# Can a voltage alone write the antiferromagnet?

## The attempt, which is wrong

**Lecturer:** Your answer for the write voltage is wrong. Put it on the board as it stands, starting with the model, and we will look for the line that spoils it.

**Student:** The layer is a model Cr₂O₃ film of thickness $t=$ 20 nm on a fixed ferromagnet. Its order parameter is uniform and makes an angle $\theta$ with the easy axis, so $L=\cos\theta$ is $+1$ in one domain and $-1$ in the other. I assume an anisotropy $K=$ 100 J/m³, an interface energy $J=$ 6 × 10⁻⁶ J/m² that favours $L=+1$, and a magnetoelectric coefficient $\alpha=$ 4 × 10⁻¹² s/m. The electric field $E$ and the magnetic field $H$ are signed components along the easy axis, which is the film normal, and I quote voltages as $V=Et$.

**Lecturer:** And the question?

**Student:** Which voltage turns $L=+1$ into $L=-1$ with the magnet switched off? Here is my solution.

> **Wrong attempt**
>
> 1. Take a bare film, without the ferromagnet, in a magnet of $H_0=$ 10⁶ A/m. Reversing $E$ reverses the favoured domain.
> 2. So $E$ selects the domain by itself. The energy density contains $-wEL$, where $w=\alpha H_0=$ 4.00 × 10⁻⁶ C/m² is a constant of the film. It keeps this value when the magnet is off.
> 3. The interface adds $-(J/t)L$. The domain $L=+1$ gives way when $wE+J/t=-2K$. Hence $E=-(2K+J/t)/w=$ −1.25 × 10⁸ V/m, or $V=$ −2.50 V, with the magnet off.

## The symptom

**Student:** The units are right, and the offset $J/t$ is there. What gives it away?

**Lecturer:** Repeat your calibration with the magnet reversed, at $-H_0$. What is $w$?

**Student:** Then $w=-\alpha H_0$. The write voltage becomes 2.50 V instead of −2.50 V.

**Lecturer:** Yet both predictions concern the same film on the same ferromagnet, with the magnet off. Your answer depends on the polarity of a magnet that is no longer switched on.

**Student:** Perhaps one polarity is the proper one for calibration.

**Lecturer:** Then test the bare film at $H=0$, where no calibration is needed. Time reversal changes $L$ to $-L$ and $H$ to $-H$, and it leaves $E$ alone. The energy is unchanged when everything is reversed together. With $H=0$ and no ferromagnet, this gives

$$
f(E,L)=f(E,-L).
$$

The two domains have equal energy at every $E$. What does your line 2 give?

**Student:** A difference of $2wE$. At the voltage that I would have quoted for the bare film, $2Kt/w=$ 1 V, that is 400 J/m³. It should be zero.

## The faulty line

**Lecturer:** So which line fails?

**Student:** Line 2. But line 1 is true! I reverse $E$ and the favoured domain reverses. How is that not selection by $E$?

**Lecturer:** In line 1 you hold $H$ at a positive value. The sign of the product $EH$ then follows the sign of $E$. Hold $E$ instead and reverse $H$, and the favoured domain reverses too. The term behind both statements is

$$
-\alpha EH\,L .
$$

Time reversal changes the signs of $H$ and $L$ together, so this term passes the test. Your $-wEL$ with a constant $w$ changes sign and fails it.

**Student:** Could $E$ act through the anisotropy instead? Suppose $K$ becomes $K+cE^2$.

**Lecturer:** That adds $cE^2\sin^2\theta$, which vanishes at $\theta=0$ and at $\theta=\pi$. It changes the barrier between the domains and gives neither of them a lower energy. In what follows we keep $K$ constant, and we take all terms in $E^2$ and $H^2$ to be independent of $\theta$.

## The mended derivation

**Student:** Then I start again from the energy. The interface energy is per area, so I divide it by $t$:

$$
f(\theta)=K\sin^2\theta-g\cos\theta,\qquad g=\alpha EH+\frac{J}{t}.
$$

**Lecturer:** Good. Take $K>0$ and $\alpha>0$. Thermal activation is left out, and the order parameter moves downhill in energy. It therefore stays in a minimum until that minimum disappears. Find the minima.

**Student:** The first derivative is

$$
f'(\theta)=\sin\theta\,(2K\cos\theta+g).
$$

It vanishes at $\theta=0$ and $\theta=\pi$. For $|g|<2K$ it also vanishes where $\cos\theta=-g/2K$.

**Lecturer:** And the curvature?

**Student:** From $f''(\theta)=2K\cos2\theta+g\cos\theta$ I get

$$
f''(0)=2K+g,\qquad f''(\pi)=2K-g .
$$

At the tilted points $f''=-2K\sin^2\theta<0$, so they are the barrier tops. The domain $L=+1$ is stable for $g>-2K$, and $L=-1$ is stable for $g<2K$.

**Lecturer:** At $g=-2K$ the curvature at $\theta=0$ is zero. How do you know that the order parameter leaves, and that it goes all the way?

**Student:** I insert $g=-2K$ into the energy:

$$
f(\theta)=K\left[2-(1-\cos\theta)^2\right].
$$

This is largest at $\theta=0$ and falls steadily as $\cos\theta$ goes from $1$ to $-1$. Any small tilt runs down to $\theta=\pi$. Replacing $\theta$ by $\pi-\theta$ gives the opposite reversal at $g=+2K$.

**Lecturer:** Now solve for the field product.

**Student:** There are two thresholds:

$$
(EH)_{+\to-}=\frac{-2K-J/t}{\alpha},\qquad
(EH)_{-\to+}=\frac{+2K-J/t}{\alpha}.
$$

The first is reached by lowering $EH$ from the $L=+1$ state, the second by raising it from the $L=-1$ state.

**Lecturer:** What does the interface do to the loop?

**Student:** The midpoint is $-J/(\alpha t)$ and the half-width is $2K/\alpha$. The interface shifts the loop and leaves its width alone.

## The film with a large offset

**Student:** For my film $J/t=$ 300 J/m³, while $2K=$ 200 J/m³. The offset wins.

**Lecturer:** What follows for the signs of the thresholds?

**Student:** Both are negative. They are −1.25 × 10¹⁴ W/m² and −2.50 × 10¹³ W/m², since one V A is one W. This happens whenever $J/t>2K$, which means $t<J/2K$. With the assumed parameters that bound is 30 nm, and my film is thinner.

**Lecturer:** Put the magnet back on at $H_0$ and sweep the voltage.

**Student:** I start at zero voltage with $L=+1$. At −2.50 V the order parameter reverses to $L=-1$. On the way back it holds until −0.500 V and then returns to $L=+1$.

**Lecturer:** So is the written state kept when you remove the voltage?

**Student:** No. At $EH=0$ we have $g=J/t>2K$, and $L=+1$ is the one stable state. To keep $L=-1$ I must hold the voltage below the return threshold.

**Lecturer:** Your first write voltage was −2.50 V. Compare it with the one you have just found.

**Student:** They agree! So my attempt was right after all?

**Lecturer:** The number agrees because you inserted $\alpha H_0$ for $w$. It answers a question with the magnet on. You claimed it with the magnet off.

**Student:** With the magnet off there is still the ferromagnet. Its interface acts on $L$ like a field. Why can $E$ not work with that one?

**Lecturer:** Ask the energy how $E$ enters:

$$
\frac{\partial f}{\partial E}=-\alpha H\cos\theta .
$$

There is no $J$ in it. In this model the interface term is added to the magnetoelectric term and does not multiply $E$. At $H=0$ the derivative vanishes for every $\theta$, and the voltage has no hold on the order parameter.

**Student:** So at $H=0$ there are two cases. Without the ferromagnet, $g=0$, and the domains are degenerate at every voltage. With it, $g=J/t$, and the interface selects $L=+1$ at every voltage.

## The size of the error

**Lecturer:** Now state how far off you were, for the coupled film at −2.50 V with the magnet off.

**Student:** I compare the drive $g$ and the energy difference between the domains, $f(\pi)-f(0)=2g$.

| Magnet off, coupled film | Wrong attempt | Mended result |
|---|---:|---:|
| Drive $g$ (J/m³) | −200 | 300 |
| $f(\pi)-f(0)$ (J/m³) | −400 | 600 |
| Final state | $L=-1$ | $L=+1$ |

The drive is wrong by 500 J/m³, which is 2.50 times the reversal threshold $2K$. The sign is wrong as well, so I predicted the wrong domain.

**Lecturer:** And the error in the voltage?

**Student:** At $H=0$ no finite voltage does the job, so there is no correct value to subtract from mine. I can approach that case with a weaker magnet. For $H>0$,

$$
V_{+\to-}=-\frac{2Kt+J}{\alpha H}.
$$

At $H=$ 2 × 10⁵ A/m this is −12.5 V. My constant $w$ would still give −2.50 V, too small in magnitude by a factor of 5. The factor is $H_0/H$, and it grows without bound as $H$ goes to zero.

The write voltage $V_{+\to-}$ of the coupled film is plotted against $H$, with $t=$ 20 nm, $K=$ 100 J/m³, $J=$ 6 × 10⁻⁶ J/m² and $\alpha=$ 4 × 10⁻¹² s/m held fixed. The mended curve meets my constant −2.50 V only at $H_0$, and it falls ever more steeply to large negative voltages as the magnet is weakened.

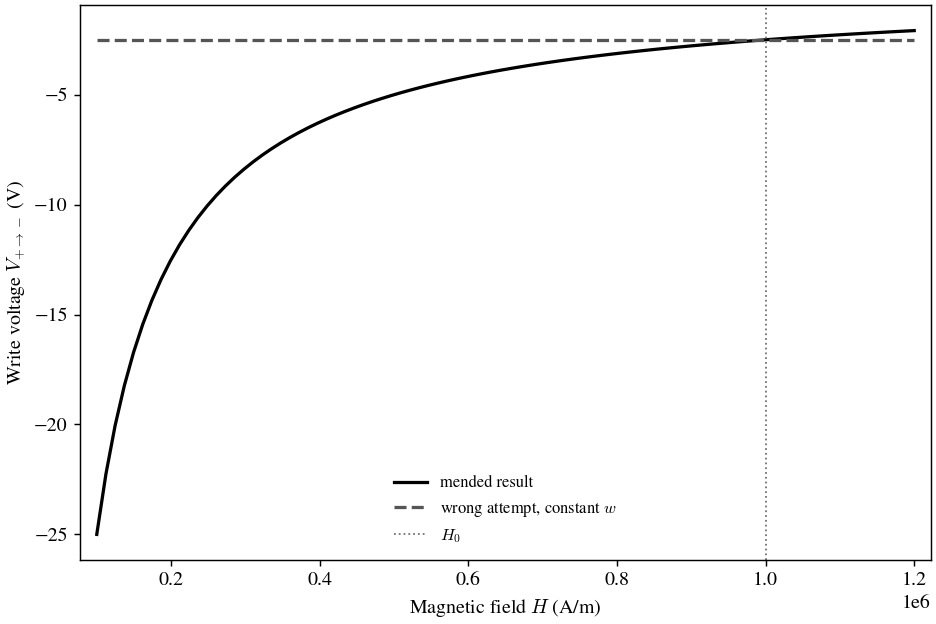

**Lecturer:** Then write the corrected line 2.

**Student:** "The product $EH$ biases the domain with energy density $-\alpha EHL$. At $H=0$ this bias is zero for every $E$."